Dear colleague,

Two drives of unequal strength, placed on the two mechanical sidebands of your cavity, can hold one quadrature of the drum below its zero-point variance in a steady state. I derive that variance here, find the best ratio of the drives, and give the condition for passing the 3~dB limit of parametric squeezing.

\section*{Premises}

Take one mechanical mode with effective mass $m$, angular frequency $\omega_m$ and annihilation operator $b$. Its displacement is $x=x_{\mathrm{zp}}(b+b^\dagger)$, with $x_{\mathrm{zp}}=\sqrt{\hbar/2m\omega_m}$. Take one cavity mode with annihilation operator $c$, whose angular frequency $\omega_c$ depends linearly on $x$, and orient $x$ so that $g_0=x_{\mathrm{zp}}\,d\omega_c/dx$ is positive. Apart from driving and damping,
\begin{equation}
H_0=\hbar\omega_c\,c^\dagger c+\hbar\omega_m\,b^\dagger b+\hbar g_0\,c^\dagger c\,(b+b^\dagger).
\end{equation}
A red tone at $\omega_c-\omega_m$ and a blue tone at $\omega_c+\omega_m$ maintain mean photon numbers $\alpha_1^2$ and $\alpha_2^2$ in the cavity. They define the couplings $g_1=g_0\alpha_1$ and $g_2=g_0\alpha_2$. I assume the following.

\begin{enumerate}
\item The cavity and the drum lose energy at rates $\kappa$ and $\gamma$ to independent baths without memory. The cavity input is vacuum apart from the two coherent tones. The mechanical bath has a temperature $T$ that is independent of the drives, and an occupation $n_{\mathrm{th}}=1/(e^{\hbar\omega_m/k_BT}-1)$. I write $N=2n_{\mathrm{th}}+1$.
\item The mean field is large compared with its fluctuations, and the coupling is linearised about it.
\item The sidebands are resolved and the coupling is weak: $\kappa,\gamma,g_1,g_2\ll\omega_m$. Terms oscillating at $2\omega_m$ in the rotating frame are dropped (the rotating-wave approximation).
\item The red tone is the stronger one, $g_1>g_2\ge 0$.
\item The cavity is adiabatic: $\kappa$ is much larger than both $\gamma$ and $\Gamma=4(g_1^2-g_2^2)/\kappa$. I shall lift this premise before putting in numbers.
\end{enumerate}

\section*{Equations of motion}

Separate the cavity field into its mean and a fluctuation $a$:
\begin{equation}
c=e^{-i\omega_ct}\left(\alpha_1e^{i\omega_mt}+\alpha_2e^{-i\omega_mt}+a\right).
\end{equation}
The origin of time and the phase of $c$ are chosen to make both amplitudes real and non-negative. The mean radiation force is then proportional to $\alpha_1^2+\alpha_2^2+2\alpha_1\alpha_2\cos2\omega_mt$. Its static part displaces the drum, and I include the resulting cavity shift in $\omega_c$. Its oscillating part forces a motion that modulates the cavity frequency at $2\omega_m$, and this modulation is dropped by premise 3.

Now measure $b$ from the mean motion and pass to the frame rotating at $\omega_m$. Terms linear in the fluctuations cancel, because the means obey the classical equations of motion. The cubic term is dropped by premise 2. There remains
\begin{equation}
H=\hbar\,a^\dagger\left(g_1e^{i\omega_mt}+g_2e^{-i\omega_mt}\right)\left(be^{-i\omega_mt}+b^\dagger e^{i\omega_mt}\right)+\mathrm{h.c.}
\end{equation}
Two of the four products oscillate at $2\omega_m$. Dropping them gives
\begin{equation}
H=\hbar g_1\,(a^\dagger b+ab^\dagger)+\hbar g_2\,(a^\dagger b^\dagger+ab).
\label{eq:rwa}
\end{equation}

Define Hermitian quadratures by $b=(X+iP)/\sqrt2$ and $a=(U+iW)/\sqrt2$, so that $[X,P]=[U,W]=i$. The displacement about the mean motion is $\sqrt2\,x_{\mathrm{zp}}(X\cos\omega_mt+P\sin\omega_mt)$. The ground state has $\langle X^2\rangle=1/2$, so the variance relative to vacuum is $V=2\langle X^2\rangle$. The squeezing in decibels is $-10\log_{10}V$.

Multiplying out gives $a^\dagger b+ab^\dagger=UX+WP$ and $a^\dagger b^\dagger+ab=UX-WP$. With $g_s=g_1+g_2$ and $g_d=g_1-g_2$, Eq.~\eqref{eq:rwa} becomes
\begin{equation}
H=\hbar g_s\,UX+\hbar g_d\,WP.
\end{equation}
The Heisenberg equation $\dot O=(i/\hbar)[H,O]$, supplemented by the damping and input noise of premise 1, gives the quantum Langevin equations
\begin{align}
\dot X&=-\tfrac{\gamma}{2}X+g_dW+\sqrt\gamma\,X_{\mathrm{in}},\label{eq:X}\\
\dot W&=-\tfrac{\kappa}{2}W-g_sX+\sqrt\kappa\,W_{\mathrm{in}},\label{eq:W}\\
\dot P&=-\tfrac{\gamma}{2}P-g_sU+\sqrt\gamma\,P_{\mathrm{in}},\label{eq:P}\\
\dot U&=-\tfrac{\kappa}{2}U+g_dP+\sqrt\kappa\,U_{\mathrm{in}}.\label{eq:U}
\end{align}
The inputs have zero mean. Their symmetrised autocorrelations are $\tfrac N2\delta(t-t')$ for each mechanical input and $\tfrac12\delta(t-t')$ for each cavity input, and the symmetrised cross-correlations vanish.

The equations split into the pairs $(X,W)$ and $(P,U)$. The drift matrix of each pair has trace $-(\kappa+\gamma)/2$ and determinant $\kappa\gamma/4+g_sg_d$, which is positive by premise 4. Both eigenvalues therefore have negative real parts, and a steady state exists.

\section*{The steady variance}

I need one auxiliary result. Let $\dot Y=-\tfrac12\Lambda Y+\xi$, with $\Lambda>0$ and a noise $\xi$ whose symmetrised autocorrelation is $\tfrac12D\,\delta(t-t')$. Once the initial condition has decayed, $Y(t)=\int_0^\infty e^{-\Lambda\tau/2}\xi(t-\tau)\,d\tau$. Squaring and averaging gives
\begin{equation}
2\langle Y^2\rangle=D\int_0^\infty e^{-\Lambda\tau}\,d\tau=\frac{D}{\Lambda}.
\label{eq:lemma}
\end{equation}

Equation~\eqref{eq:W} is solved by the same kind of integral, with the kernel $e^{-\kappa\tau/2}$ of area $2/\kappa$. By premise 5 this kernel is short compared with the time over which $X$ relaxes, so I replace it by an instantaneous response of the same area:
\begin{equation}
W=-\frac{2g_s}{\kappa}X+\frac{2}{\sqrt\kappa}W_{\mathrm{in}}.
\end{equation}
Insert this in Eq.~\eqref{eq:X} and use $4g_sg_d/\kappa=\Gamma$:
\begin{equation}
\dot X=-\frac{\gamma+\Gamma}{2}X+\sqrt\gamma\,X_{\mathrm{in}}+\frac{2g_d}{\sqrt\kappa}W_{\mathrm{in}}.
\end{equation}
The two noises are independent, so their strengths add to $D=\gamma N+4g_d^2/\kappa$, while $\Lambda=\gamma+\Gamma$. Equation~\eqref{eq:lemma} now gives the result, under premises 1 to 5:
\begin{equation}
V=\frac{\gamma\,(2n_{\mathrm{th}}+1)+(4/\kappa)(g_1-g_2)^2}{\gamma+(4/\kappa)(g_1^2-g_2^2)}.
\label{eq:V}
\end{equation}

You can read this as a weighted mean, $V=(\gamma N+\Gamma\,g_d/g_s)/(\gamma+\Gamma)$. The thermal bath pulls the variance towards $N$ at the rate $\gamma$. The cavity pulls it towards $g_d/g_s$ at the rate $\Gamma$, and $g_d/g_s$ is below one whenever the blue tone is on.

Eliminating $U$ from Eqs.~\eqref{eq:P} and \eqref{eq:U} in the same way gives the same damping, with $g_s$ in place of $g_d$ in the noise. Hence $V_P=2\langle P^2\rangle$ obeys
\begin{equation}
V_P=\frac{\gamma N+4g_s^2/\kappa}{\gamma+\Gamma},\qquad
VV_P=\frac{(\gamma N+\Gamma)^2+16\gamma Ng_2^2/\kappa}{(\gamma+\Gamma)^2}.
\label{eq:VP}
\end{equation}
Since $N\ge1$, the product is at least one, as the uncertainty relation requires.

\section*{The parametric limit}

For comparison, switch off both tones and modulate the spring constant by $-4m\omega_m\lambda\sin2\omega_mt$, with $0<\lambda\ll\omega_m$. Multiplying by $x^2/2$ and averaging over a period gives the Hamiltonian $-\hbar\lambda(XP+PX)/2$, so that
\begin{equation}
\dot X=-\left(\tfrac\gamma2+\lambda\right)X+\sqrt\gamma\,X_{\mathrm{in}},\qquad
\dot P=-\left(\tfrac\gamma2-\lambda\right)P+\sqrt\gamma\,P_{\mathrm{in}}.
\end{equation}
A steady state of $P$ requires $\lambda<\gamma/2$. Equation~\eqref{eq:lemma} then gives
\begin{equation}
V_{\mathrm{par}}=\frac{\gamma N}{\gamma+2\lambda}>\frac N2\ge\frac12.
\label{eq:par}
\end{equation}
This factor of two is the 3~dB limit. It arises because the damping added to $X$ is taken away from $P$. With two tones both quadratures gain the same damping $\Gamma$, so stability sets no such bound.

\section*{The best ratio of the drives}

Fix the red tone through the cooperativity $C=4g_1^2/\kappa\gamma$, and vary $\rho=g_2/g_1$. Equation~\eqref{eq:V} reads
\begin{equation}
V(\rho)=\frac{N+C(1-\rho)^2}{1+C(1-\rho^2)}.
\label{eq:Vrho}
\end{equation}
Raising $\rho$ lowers the target $g_d/g_s$, but it also lowers the rate $\Gamma$, and $V$ returns to $N$ as $\rho\to1$. At a stationary point a quotient equals the quotient of the derivatives of its numerator and denominator. Here this says $V_*=(1-\rho_*)/\rho_*$, or $\rho_*=1/(1+V_*)$. Substituting in Eq.~\eqref{eq:Vrho} gives $(1+C)V_*-N=CV_*/(1+V_*)$, which rearranges to
\begin{equation}
(1+C)V_*^2-2n_{\mathrm{th}}V_*-N=0.
\label{eq:quad}
\end{equation}
The positive root is
\begin{equation}
V_*=\frac{n_{\mathrm{th}}+\sqrt{n_{\mathrm{th}}^2+N(1+C)}}{1+C},\qquad \rho_*=\frac1{1+V_*}.
\label{eq:opt}
\end{equation}
It is the minimum over $0\le\rho<1$, because Eq.~\eqref{eq:quad} lets us complete the square:
\begin{equation}
V(\rho)-V_*=\frac{C(1+V_*)(\rho-\rho_*)^2}{1+C(1-\rho^2)}\ge0.
\end{equation}

The other root of Eq.~\eqref{eq:quad} is negative. Thus $V_*$ lies below a positive number precisely when the quadratic is positive at that number. Trying $1$ and $1/2$ gives
\begin{equation}
V_*<1\iff C>4n_{\mathrm{th}},\qquad
V_*<\tfrac12\iff C>12n_{\mathrm{th}}+3.
\label{eq:thr}
\end{equation}
For your tolerance on the drive ratio, put $V=1/2$ in Eq.~\eqref{eq:Vrho}. This gives $3\rho^2-4\rho+1+(4n_{\mathrm{th}}+1)/C=0$, so the parametric limit is passed between the two ratios
\begin{equation}
\rho_\pm=\frac13\left(2\pm\sqrt{1-\frac{12n_{\mathrm{th}}+3}{C}}\right).
\label{eq:window}
\end{equation}

\section*{Lifting the adiabatic premise}

Keep premises 1 to 4 and return to Eqs.~\eqref{eq:X} and \eqref{eq:W}. Write $\tilde V=2\langle X^2\rangle$, $V_W=2\langle W^2\rangle$ and $K=2\langle XW\rangle$; the operators $X$ and $W$ commute. Each white noise feeds the variance of its own quadrature at the rate $D$ that appears in Eq.~\eqref{eq:lemma}, and neither feeds $K$, since they are independent. Setting the time derivatives of the three moments to zero gives
\begin{align}
0&=-\gamma\tilde V+2g_dK+\gamma N,\\
0&=-\kappa V_W-2g_sK+\kappa,\\
0&=-\tfrac12(\kappa+\gamma)K+g_dV_W-g_s\tilde V.
\end{align}
The first two give $\tilde V=N+2g_dK/\gamma$ and $V_W=1-2g_sK/\kappa$. The third then yields
\begin{equation}
K=\frac{2\kappa\gamma\,(g_d-g_sN)}{(\kappa+\gamma)(\kappa\gamma+4g_sg_d)}.
\end{equation}
Equation~\eqref{eq:V} can be written $V-N=4g_d(g_d-g_sN)/(\kappa\gamma+4g_sg_d)$. Comparing the two, we have $\tilde V-N=\kappa(V-N)/(\kappa+\gamma)$, or
\begin{equation}
\tilde V=\frac{\kappa V+\gamma N}{\kappa+\gamma}.
\label{eq:full}
\end{equation}
This is an increasing function of $V$ whose coefficients do not contain the drives, so the best ratio is still $\rho_*$. It also shows that $\tilde V$ stays above $\gamma N/(\kappa+\gamma)$ at any drive strength within these premises.

\section*{A model graphene drum}

All the device parameters here are assumed round values, and the results belong to this model. Take an effective mass of 5~fg, a frequency $\omega_m/2\pi$ of 50~MHz and a quality factor $Q=\omega_m/\gamma$ of 100000, with the bath at 20~mK. Let the cavity have a linewidth $\kappa/2\pi$ of 1~MHz and a frequency pull $(d\omega_c/dx)/2\pi$ of 0.5~MHz/nm. Then $\gamma/2\pi$ is 500~Hz and $n_{\mathrm{th}}$ is 7.84. The small mass gives a zero-point amplitude of 0.183~pm, and $g_0/2\pi$ is 91.6~Hz.

Set the red tone so that $g_1/2\pi$ is 200~kHz, which takes 4.8 million photons in the cavity. The cooperativity is 320, above the threshold of 97.1 that Eq.~\eqref{eq:thr} sets for passing 3~dB. Equation~\eqref{eq:opt} puts the best ratio at 0.798, so the blue tone should hold 3.0 million photons. The ratios entering premises 3 and 5 are $\kappa/\omega_m=0.02$, $g_1/\omega_m=0.004$ and $\Gamma/\kappa=0.058$.

Equation~\eqref{eq:V} then gives $V=0.254$, or 6.0~dB of squeezing, and Eq.~\eqref{eq:VP} gives $V_P=8.95$. By Eq.~\eqref{eq:window}, $V$ stays below $1/2$ for drive ratios from 0.39 to 0.94. The red tone alone would leave $V=1.05$, and by Eq.~\eqref{eq:par} parametric modulation alone could not bring the variance below 8.34 at this temperature. With the finite response time of the cavity included through Eq.~\eqref{eq:full}, your model drum settles at $\tilde V=0.262$. That is 5.8~dB below the zero-point variance and 2.8~dB beyond the parametric limit.

The variance $V$ of Eq.~\eqref{eq:Vrho} is plotted against the drive ratio at $n_{\mathrm{th}}=7.84$, for your model drum with $C=320$ and for the two thresholds of Eq.~\eqref{eq:thr}, $C=31.4$ and $C=97.1$, whose minima just touch $1$ and $1/2$. For your drum it falls gradually to its minimum at $\rho_*=0.798$ and then climbs steeply towards $N=16.7$ as the tones become equal, so too strong a blue tone costs you more than too weak a one. The curve of $\tilde V$, which includes the response time of the cavity, lies only slightly above that of $V$.

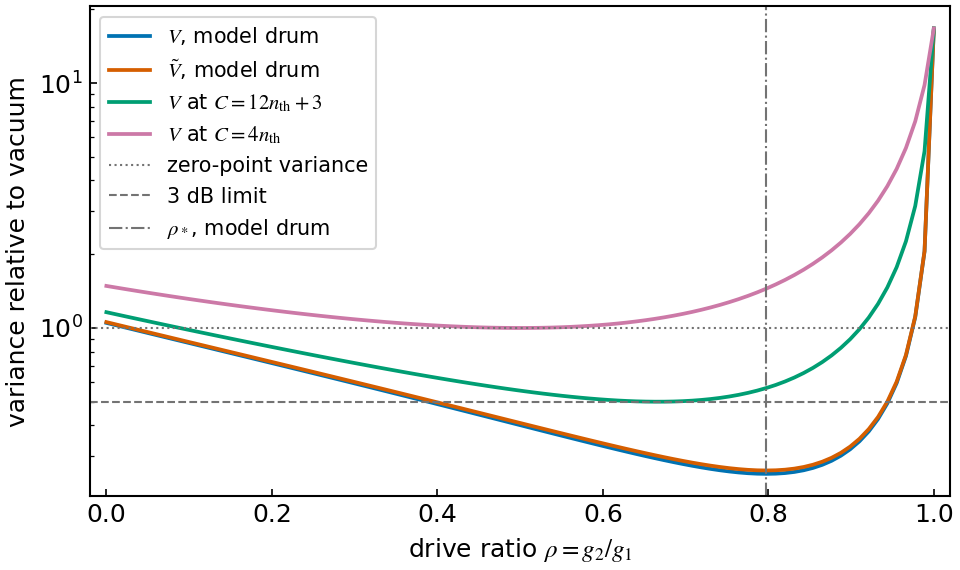

With best regards.